## The single-product assumption in the minimum halogen pressure

Bromine reaches hot silicon as molecules and as atoms, and both count towards the free-halogen pressure $P=p+p_{\mathrm{Br}}$. Here $p$ is the partial pressure of $\mathrm{Br_2}$, and bromine bound to silicon is left out of $P$. The gases are taken as ideal, the silicon as pure and at unit activity, and gas and solid as being in equilibrium at one temperature $T$. The dissociation $\mathrm{Br_2}\rightleftharpoons 2\,\mathrm{Br}$ has the constant

$$K_d=\frac{p_{\mathrm{Br}}^2}{p},$$

which has the dimension of a pressure. Hence $p_{\mathrm{Br}}=\sqrt{K_d\,p}$. If etching needs a molecular pressure $p^*$, the minimum free-halogen pressure is

$$P_0=p^*+\sqrt{K_d\,p^*}.$$

For $p^*\ll K_d$ the second term dominates, and at fixed $K_d$ the total scales as $\sqrt{p^*}$.

### Where the assumption enters

The value of $p^*$ comes from an etching criterion. Let etching require that the silicon-bearing molecules in the equilibrium gas reach a total partial pressure $s$. Suppose first that $\mathrm{SiBr_4}$ is the one volatile product:

$$\mathrm{Si(s)}+2\,\mathrm{Br_2}\rightleftharpoons\mathrm{SiBr_4},\qquad p_4=A\,p^2,\qquad A=\frac{1}{P^\circ}\,e^{-\Delta G_4/RT}.$$

Here $P^\circ$ is the standard pressure and $\Delta G_4$ the standard reaction free energy per mole of $\mathrm{SiBr_4}$. Setting $p_4=s$ gives

$$p^*=\sqrt{s/A}.$$

This is the step that uses the single-product assumption. The dissociation equilibrium does not use it, so $P=p+\sqrt{K_d\,p}$ remains valid when the assumption is dropped.

Reaction with atoms adds no independent condition. Substituting $p=p_{\mathrm{Br}}^2/K_d$ gives $p_4=(A/K_d^2)\,p_{\mathrm{Br}}^4$, which is the equilibrium law of $\mathrm{Si}+4\,\mathrm{Br}\rightleftharpoons\mathrm{SiBr_4}$.

### Admitting a second product

Now let the gas also contain $\mathrm{SiBr_2}$:

$$\mathrm{Si(s)}+\mathrm{Br_2}\rightleftharpoons\mathrm{SiBr_2},\qquad p_2=B\,p,\qquad B=e^{-\Delta G_2/RT}.$$

Each product molecule carries one silicon atom, so the criterion becomes

$$A\,p^2+B\,p=s.$$

The left side increases with $p$, so its positive root is the new minimum molecular pressure. Write $p=p^*u$ and define

$$r=\frac{B\,p^*}{s}=\frac{B}{\sqrt{A\,s}}.$$

At $p=p^*$ the tetrabromide pressure equals $s$. The parameter $r$ is therefore the ratio of dibromide to tetrabromide pressure at the old threshold. Division of the criterion by $s$ gives

$$u^2+r\,u=1,\qquad u=\sqrt{1+\frac{r^2}{4}}-\frac r2 .$$

Since $u<1$ for $r>0$, the second product lowers the threshold. For small $r$,

$$u=1-\frac r2+\frac{r^2}{8}+\dots$$

The total pressure follows from the unchanged dissociation law. With $q=\sqrt{K_d/p^*}$,

$$\frac{P}{P_0}=\frac{u+q\sqrt u}{1+q}.$$

The molecular term falls by the fraction $r/2$ to first order. The atomic term, being proportional to $\sqrt u$, falls by $r/4$. Weighting the two by their shares of $P_0$ gives the first correction:

$$\boxed{\;\frac{P-P_0}{P_0}\simeq-\frac{r}{4}\,\frac{2+q}{1+q}\;}$$

or, in absolute form,

$$P\simeq p^*+\sqrt{K_d\,p^*}-\frac r2\left(p^*+\frac12\sqrt{K_d\,p^*}\right).$$

The factor $(2+q)/(1+q)$ decreases from 2 to 1 as $q$ grows from zero to infinity. The relative correction thus passes from $-r/2$ in an undissociated gas to $-r/4$ in a strongly dissociated one. Dissociation halves the relative effect of the second product because the atomic pressure follows the square root of the molecular pressure.

The next term of the expansion is

$$+\frac{r^2}{32}\,\frac{4+q}{1+q}.$$

The first-order formula also bounds the full result. From $u=e^{-\operatorname{arsinh}(r/2)}$ and $\operatorname{arsinh}x\le x$ for $x\ge0$ follow $u\ge e^{-r/2}\ge1-r/2$ and $\sqrt u\ge e^{-r/4}\ge1-r/4$. The linear formula therefore gives a lower bound on $P$, while $P_0$ is an upper bound.

The step from the full ratio $P/P_0$ to its first-order form in $r$ is plotted for an undissociated gas, $q=0$, and for the strongly dissociated limit, $q\to\infty$. In each limit the straight line is tangent to the full curve at $r=0$ and runs increasingly below it as $r$ grows. The undissociated gas shows the larger relative decrease throughout.

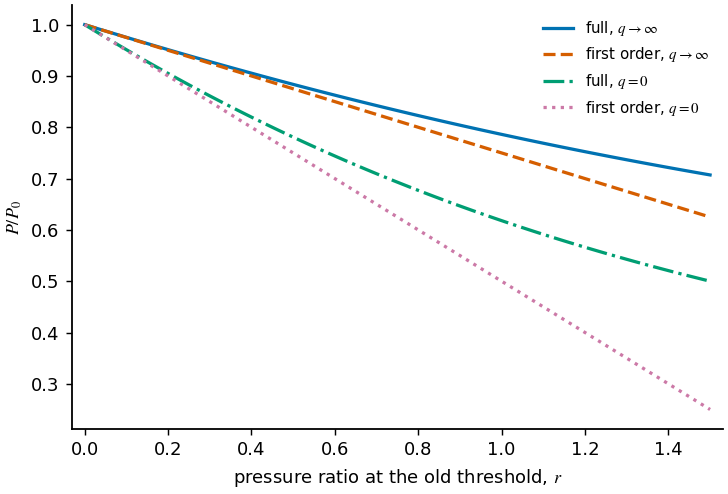

### What sets the size

Inserting $A$ and $B$ into $r$ gives

$$r=\sqrt{\frac{P^\circ}{s}}\;e^{-\Delta G_r/RT},\qquad \Delta G_r=\Delta G_2-\tfrac12\Delta G_4 .$$

The energy $\Delta G_r$ belongs to the reaction $\tfrac12\mathrm{Si(s)}+\tfrac12\mathrm{SiBr_4}\rightleftharpoons\mathrm{SiBr_2}$, in which no free bromine appears. The dissociation constant is absent from $r$ and affects the correction through $q$. At fixed temperature $r$ varies as $s^{-1/2}$, so a lower required product pressure makes the dibromide more important.

### Bromine over hot silicon

Take a model of this system at $T=$ 1000 K with $P^\circ=$ 100 kPa. The standard free energies at this temperature are assumed: 90 kJ/mol for the dissociation of $\mathrm{Br_2}$, −350 kJ/mol for $\Delta G_4$ and −120 kJ/mol for $\Delta G_2$. They give $K_d=P^\circ e^{-\Delta G_d/RT}=$ 1.99 Pa and $\Delta G_r=$ 55 kJ/mol.

For a required product pressure $s=$ 10 Pa, the single-product threshold is $p^*=$ 7.23 × 10⁻⁷ Pa. The corresponding free-halogen pressure is $P_0=$ 0.00120 Pa. Here $q=$ 1660, so the gas lies in the strongly dissociated regime. The pressure ratio at the old threshold is $r=$ 0.134, and the coefficient multiplying $r$ in the boxed formula has magnitude 0.2502.

The first correction lowers $P_0$ by 3.35 %, or by 4.02 × 10⁻⁵ Pa. The full quadratic solution lowers it by 3.29 %. The molecular pressure alone falls by 6.48 %.

The same model at three required product pressures gives:

| $s$ (Pa) | $P_0$ (Pa) | $r$ | First-order decrease (%) | Full decrease (%) |
|---:|---:|---:|---:|---:|
| 100 | 0.00214 | 0.0424 | 1.06 | 1.05 |
| 10 | 0.00120 | 0.134 | 3.35 | 3.29 |
| 1 | 6.75 × 10⁻⁴ | 0.424 | 10.6 | 9.99 |

Each hundredfold reduction of $s$ multiplies $r$ by ten. The first-order decrease exceeds the full decrease in every row, as the lower bound requires.

These percentages belong to the assumed free energies. Raising $\Delta G_r$ by 10 kJ/mol at the same temperature divides $r$ by 3.33. In the strongly dissociated limit it divides the first correction by the same factor.

When $r$ becomes large, the expansion is replaced by the full root. Then $u\to1/r$ and $p\to s/B$: the dibromide carries the silicon and sets the threshold. The dissociation formula still applies, with this new molecular pressure in place of $p^*$.